# Capture by a sphere: the Smoluchowski and Collins–Kimball rates

## Comments on the statement

**What is counted.** A sphere of radius $R$ rests at the origin of an unbounded three-dimensional medium. Independent point particles diffuse outside it with a constant diffusion coefficient $D$ and feel no force. At $t=0$ their mean concentration is $c_0$ for all $r>R$. The rate coefficient $k(t)$ is the mean number of captures per unit time divided by $c_0$, so it is a volume per time.

**The sign in the boundary condition.** The coordinate $r$ increases away from the sphere, so by Fick's law the flux density *towards* the sphere is $+D\,\partial c/\partial r$. An absorbing surface has $c(R,t)=0$. A radiation surface takes up $\kappa\,c(R,t)$ particles per unit area and time, where $\kappa>0$ is a velocity. Equating supply and uptake gives

$$D\,\frac{\partial c}{\partial r}=\kappa c\qquad\text{at } r=R. \tag{1}$$

**What is to be shown.** Define

$$k_D=4\pi DR,\quad k_a=4\pi R^2\kappa,\quad \lambda=\frac{k_a}{k_D}=\frac{\kappa R}{D},\quad h=\frac{1+\lambda}{R},\quad s=h\sqrt{Dt}.$$

The absorbing sphere has the Smoluchowski rate

$$k_S(t)=k_D\left(1+\frac{R}{\sqrt{\pi Dt}}\right). \tag{2}$$

The radiation boundary gives the Collins–Kimball rate

$$k(t)=k_\infty\left[1+\lambda E(s)\right],\qquad \frac1{k_\infty}=\frac1{k_D}+\frac1{k_a}, \tag{3}$$

where $E(s)=e^{s^2}\operatorname{erfc}s$. A single particle started at $r_0\ge R$ is eventually captured with probability

$$W_\infty(r_0)=\frac{R}{r_0}\,\frac{k_a}{k_a+k_D}. \tag{4}$$

**The function $E$.** In $\operatorname{erfc}s=(2/\sqrt\pi)\int_s^\infty e^{-v^2}dv$ put $v=s+z$, and then $z=y/2s$:

$$E(s)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2-2sz}\,dz=\frac1{\sqrt\pi\,s}\int_0^\infty e^{-y-y^2/4s^2}\,dy. \tag{5}$$

The first form shows that $E$ falls monotonically from $E(0)=1$. The second shows that $E(s)<1/(\sqrt\pi s)$ and that $\sqrt\pi\,sE(s)\to1$ as $s\to\infty$.

## First derivation: the concentration field

**Removing the curvature.** For spherical symmetry the diffusion equation is $\partial_tc=(D/r)\,\partial_r^2(rc)$. Put $x=r-R$ and define the weighted depletion $u=r(1-c/c_0)$. With subscripts for derivatives,

$$u_t=Du_{xx},\qquad u(x,0)=0,\qquad u\to0\ \text{ as } x\to\infty,$$

and the concentration gradient is

$$\frac{\partial c}{\partial r}=c_0\left(\frac{u}{r^2}-\frac{u_x}{r}\right). \tag{6}$$

**The absorbing case.** Here $u(0,t)=R$. A function $g$ of $\xi=x/(2\sqrt{Dt})$ solves the diffusion equation if $g''+2\xi g'=0$. The solution with $g(0)=1$ and $g(\infty)=0$ is $\operatorname{erfc}\xi$, so $u=R\operatorname{erfc}\xi$ and $u_x(0,t)=-R/\sqrt{\pi Dt}$. By (6) the gradient at the surface is $c_0(1/R+1/\sqrt{\pi Dt})$. Multiplication by $4\pi R^2D/c_0$ gives (2).

**Where the 1 in $1+\lambda$ comes from.** Insert (6) in (1) and multiply by $R/(Dc_0)$. This gives $u/R-u_x=\lambda(1-u/R)$, or

$$hu-u_x=\lambda\qquad\text{at } x=0.$$

The inverse length $h=1/R+\kappa/D$ thus has one part from the curvature of the surface and one from the reaction.

**Reducing the radiation condition to a fixed boundary value.** Because $h$ is constant, the combination $w=hu-u_x$ also obeys the diffusion equation. It vanishes initially and equals $\lambda$ at $x=0$. This is the problem just solved, so $w=\lambda\operatorname{erfc}\xi$.

To recover $u$, integrate $hu-u_x=w$. The homogeneous solution $e^{hx}$ is excluded by the condition at infinity, which leaves

$$u(x,t)=\int_0^\infty e^{-hy}\,w(x+y,t)\,dy .$$

Substitute $y=2\sqrt{Dt}\,z$, so that $hy=2sz$, and integrate by parts:

$$u=\frac{\lambda}{h}\left[\operatorname{erfc}\xi-\frac2{\sqrt\pi}\int_0^\infty e^{-2sz-(\xi+z)^2}dz\right].$$

The exponent equals $-(z+\xi+s)^2+2\xi s+s^2$. Hence

$$u=\frac{\lambda R}{1+\lambda}\left[\operatorname{erfc}\xi-e^{2\xi s+s^2}\operatorname{erfc}(\xi+s)\right]. \tag{7}$$

**Why there is no second solution.** The difference $v$ of two square-integrable solutions starts from zero and has $v_x=hv$ at $x=0$. Integration by parts gives

$$\frac{d}{dt}\int_0^\infty v^2dx=-2Dh\,v(0,t)^2-2D\int_0^\infty v_x^2\,dx\le0,$$

so $v$ stays zero.

**Reading off the rate.** At the surface $\xi=0$, and (7) gives

$$\frac{c(R,t)}{c_0}=1-\frac{u(0,t)}{R}=\frac{1+\lambda E(s)}{1+\lambda}.$$

By (1), $k(t)=k_a\,c(R,t)/c_0$. Since $k_a/(1+\lambda)=k_ak_D/(k_a+k_D)=k_\infty$, this is (3).

**Why a concentration gives the fate of one particle.** Let $G(\mathbf r,t|\mathbf r_0)$ be the probability density of a particle started at $\mathbf r_0$ and not yet captured. For two decaying functions $f$ and $g$ that obey (1), the surface term $f\,\partial_rg-g\,\partial_rf$ in Green's second identity vanishes. The diffusion operator with condition (1) is therefore symmetric, and its kernel $G$ is symmetric in the two positions. For the uniform initial state,

$$c(r_0,t)=c_0\int G(\mathbf r_0,t|\mathbf r)\,d^3r=c_0\int G(\mathbf r,t|\mathbf r_0)\,d^3r .$$

The last integral is the survival probability. The probability of capture by time $t$ is consequently

$$W(r_0,t)=1-\frac{c(r_0,t)}{c_0}=\frac{u(r_0-R,t)}{r_0}.$$

As $t\to\infty$ at fixed position, $\xi\to0$, and the second term in the bracket of (7), which equals $e^{-\xi^2}E(\xi+s)$, tends to zero. What remains is $(R/r_0)\,\lambda/(1+\lambda)$, which is (4).

## Second derivation: first passages of a single path

**The starting point.** Follow one particle obeying the overdamped Langevin equation $d\mathbf X=\sqrt{2D}\,d\mathbf B$, where $\mathbf B$ is a standard three-dimensional Wiener process. No concentration field is introduced, and (1) is not imposed.

**The time of first contact.** Let $\tau$ be the first time at which $|\mathbf X|=R$. For $p>0$ put $q=\sqrt{p/D}$. The function $f(r)=e^{-qr}/r$ satisfies $D\nabla^2f=pf$, so by Itô's formula $e^{-pt}f(|\mathbf X_t|)$ has no drift. Up to time $\tau$ it is bounded by $f(R)$, and on paths that never arrive it tends to zero. The optional stopping theorem for bounded martingales then gives $f(r_0)=f(R)\langle e^{-p\tau}\rangle$, that is,

$$\phi(r_0)\equiv\langle e^{-p\tau}\rangle=\frac{R}{r_0}\,e^{-q(r_0-R)}. \tag{8}$$

Paths with $\tau=\infty$ count as zero in the average. The limit $p\to0$ therefore gives the probability of making contact at all, $R/r_0$.

**A rule for what happens at contact.** At each contact let the particle be captured with probability $\varepsilon$, independently of its past. Otherwise it restarts at once from the radius $R+\delta$. By the strong Markov property the successive travel times are independent, so their transforms multiply. Capture after $n$ failures requires one first arrival, $n$ returns and one success. The transform $\psi=\langle e^{-pT}\rangle$ of the capture time $T$ is thus a geometric series:

$$\psi_\delta(r_0)=\phi(r_0)\sum_{n=0}^\infty\varepsilon\left[(1-\varepsilon)\phi(R+\delta)\right]^n=\frac{\varepsilon\,\phi(r_0)}{1-(1-\varepsilon)\,\phi(R+\delta)}. \tag{9}$$

**Why the sticking probability must shrink with $\delta$.** From (8), $\phi(R+\delta)=1-(1/R+q)\delta+O(\delta^2)$. If $\delta\to0$ at fixed $\varepsilon>0$, then (9) tends to $\phi(r_0)$: the sphere is absorbing, however small $\varepsilon$ is. If $\varepsilon/\delta\to0$, then (9) tends to zero and nothing is captured. Partial reactivity results when $\varepsilon/\delta$ stays finite.

In this route we *define* $\kappa$ by $\varepsilon=\kappa\delta/D=\lambda\delta/R$. The denominator of (9) becomes $(1+\lambda+qR)\,\delta/R+O(\delta^2)$, and in the limit

$$\psi(r_0)=\frac{R}{r_0}\,e^{-q(r_0-R)}\,\frac{\lambda}{1+\lambda+qR}. \tag{10}$$

Letting $p\to0$ gives (4). Its two factors now have separate meanings: $R/r_0$ is the probability of reaching the sphere, and $\lambda/(1+\lambda)$ is the probability that a particle at the surface is captured before it escapes for good.

**From one path to a rate.** The mean number captured by time $t$ is $c_0\int W(r_0,t)\,d^3r_0$, and $\psi$ is the Laplace transform of $\partial_tW$. The transform $\hat k(p)=\int_0^\infty e^{-pt}k(t)\,dt$ is therefore the volume integral of $\psi$. With

$$\int_R^\infty4\pi r_0^2\,\phi(r_0)\,dr_0=4\pi R\left(\frac Rq+\frac1{q^2}\right)=\frac{k_D}{p}\,(1+qR), \tag{11}$$

one finds

$$p\,\hat k=k_D\,\frac{\lambda(1+qR)}{1+\lambda+qR},\qquad\text{or}\qquad\frac1{p\,\hat k}=\frac1{k_a}+\frac1{k_D(1+qR)}. \tag{12}$$

The addition of reciprocals thus holds at every $p$, and its limit $p\to0$ is the formula for $1/k_\infty$ in (3).

**Returning to the time domain.** One Laplace pair suffices: for $y\ge0$,

$$\int_0^\infty e^{-pt}\,\frac{e^{-y^2/4Dt}}{\sqrt{\pi Dt}}\,dt=\frac{e^{-qy}}{Dq}. \tag{13}$$

For the absorbing sphere $\psi=\phi$, so (11) is itself the transform of the rate. It equals $k_D[1/p+R/(Dq)]$, and (13) at $y=0$ gives (2).

For finite $\kappa$, use $1+\lambda+qR=R(q+h)$ to rearrange (12):

$$\hat k=k_\infty\left[\frac1p+\frac{\lambda}{Dq\,(q+h)}\right].$$

Write $1/(q+h)=\int_0^\infty e^{-(q+h)y}dy$ and apply (13) under the integral, whose integrand is positive. The inverse transform of $1/[Dq(q+h)]$ is

$$\int_0^\infty\frac{e^{-hy-y^2/4Dt}}{\sqrt{\pi Dt}}\,dy=\frac2{\sqrt\pi}\int_0^\infty e^{-2sz-z^2}dz=E(s),$$

by (5). This is (3) again.

## What each route assumes

**Shared premises.** Both routes use a single sphere of fixed radius and uniform, constant reactivity in an unbounded three-dimensional medium. Diffusion is free, with the same $D$ up to the surface. Capture is irreversible and does not alter the sphere. The uniform initial state is needed for (2) and (3), whereas (4) concerns one particle with a given starting point.

**The field route.** It takes Fick's law and condition (1) as postulates, so $\kappa$ is defined as a ratio of flux density to concentration. It needs the symmetry of $G$ to pass from the concentration to the probability (4).

Its linearity allows the premise of irreversibility to be relaxed. If the surface also emits $\kappa c_{\rm eq}$ particles per unit area and time, with $c_{\rm eq}$ constant, the right side of (1) becomes $\kappa(c-c_{\rm eq})$. The difference $c-c_{\rm eq}$ then solves the original problem, and the net uptake is $k(t)(c_0-c_{\rm eq})$.

**The path route.** It assumes continuous Markov paths, independent trials at contact, no waiting time after a failure, and the limit $\delta\to0$ at fixed $\varepsilon/\delta$. The effect of a finite step can be read from (9). At $p\to0$, with $\varepsilon=\lambda\delta/R\le1$, the capture probability is

$$\frac{R}{r_0}\,\frac{\varepsilon(R+\delta)}{\delta+\varepsilon R}=W_\infty(r_0)\left(1+\frac\delta R\right),$$

so the relative departure from (4) is $\delta/R$.

The radiation condition is a consequence in this route. Differentiating (10) shows that $D\,\partial_{r_0}(1-\psi)=\kappa(1-\psi)$ at $r_0=R$. Since $(1-\psi)/p$ is the transform of the survival probability, that probability obeys (1), and the two definitions of $\kappa$ agree.

## Comments on using the result

**The initial rate is finite for finite $\kappa$.** For finite $\kappa$, (3) starts at $k(0)=k_\infty(1+\lambda)=k_a$, because the surface concentration is still $c_0$. If instead $\kappa\to\infty$ at fixed $t>0$, then $\lambda E(s)\to R/\sqrt{\pi Dt}$ and (3) becomes (2), which diverges as $t\to0$.

The passage from (3) to (2) with growing $\kappa$ is seen in the plot of $k/k_D$ against $Dt/R^2$, drawn for $\lambda$ = 0.25, 1 and 4 and for the absorbing sphere. Each curve with finite $\lambda$ starts from $k_a/k_D=\lambda$ and falls towards $k_\infty/k_D=\lambda/(1+\lambda)$, so the rate of a weakly reactive sphere hardly changes with time. A larger $\lambda$ brings the curve closer to the Smoluchowski rate, but at early times that rate still rises without bound while (3) levels off.

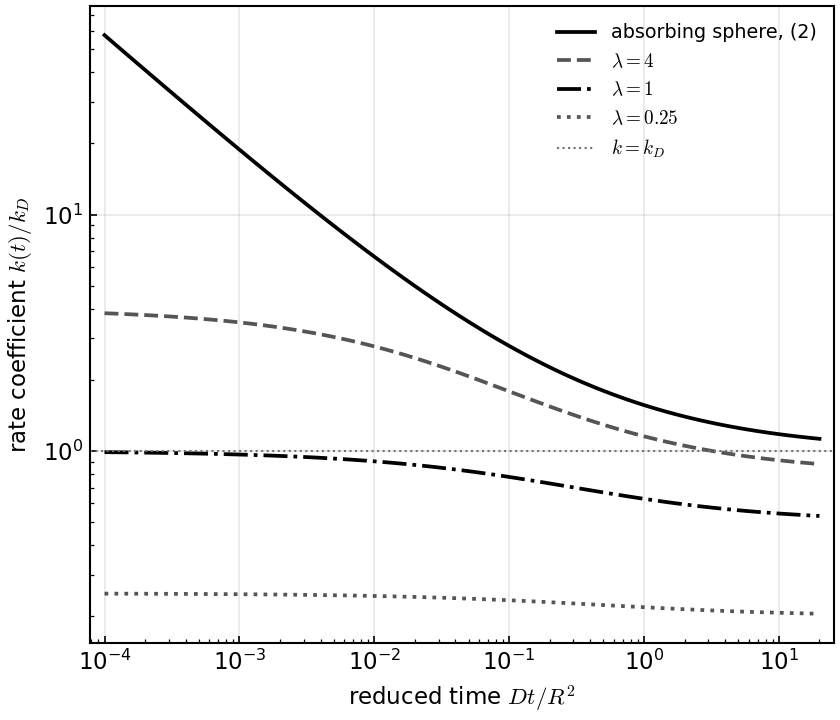

**The approach to the steady rate is algebraic.** With $R_{\rm eff}=k_\infty/(4\pi D)=\lambda R/(1+\lambda)$, the bound from (5) reads

$$\frac{k(t)}{k_\infty}-1<\frac{R_{\rm eff}}{\sqrt{\pi Dt}},$$

and the ratio of the two sides tends to 1 at long times. For $0<\eta<\lambda$, the relative excess falls to $\eta$ at the time $t_\eta$ given by $\lambda E(s)=\eta$. This time is shorter than $t_b=R_{\rm eff}^2/(\pi D\eta^2)$.

**Oxygen attaching to an oxide precipitate.** Model interstitial oxygen in Czochralski silicon as the diffusing particles, and an SiO₂ precipitate as an isolated sphere of fixed radius. Take an assumed $D$ = 2 × 10⁻¹¹ cm²/s and an assumed $\kappa$ = 10⁻⁵ cm/s; the numbers below belong to this model. The steady rate can be written

$$k_\infty=\frac{4\pi DR^2}{R+D/\kappa}.$$

It grows as $R^2$ for $R\ll D/\kappa$, where attachment controls it, and as $R$ for $R\gg D/\kappa$, where diffusion controls it. The two resistances $1/k_a$ and $1/k_D$ are equal at the radius $D/\kappa$ = 20 nm. For $\eta$ = 0.1:

| $R$ (nm) | $\lambda$ | $k_\infty$ (cm³/s) | $W_\infty(2R)$ | $t_\eta$ (s) | $t_b$ (s) |
|---|---|---|---|---|---|
| 5 | 0.250 | 2.51 × 10⁻¹⁷ | 0.100 | 0.00981 | 0.0159 |
| 20 | 1 | 2.51 × 10⁻¹⁶ | 0.250 | 1.54 | 1.59 |
| 80 | 4 | 1.61 × 10⁻¹⁵ | 0.400 | 65.1 | 65.2 |

An atom started at $2R$ reaches the precipitate with probability 1/2 in all three rows. The rise of $W_\infty(2R)$ with radius comes from the second factor in (4), the probability of attaching before escape.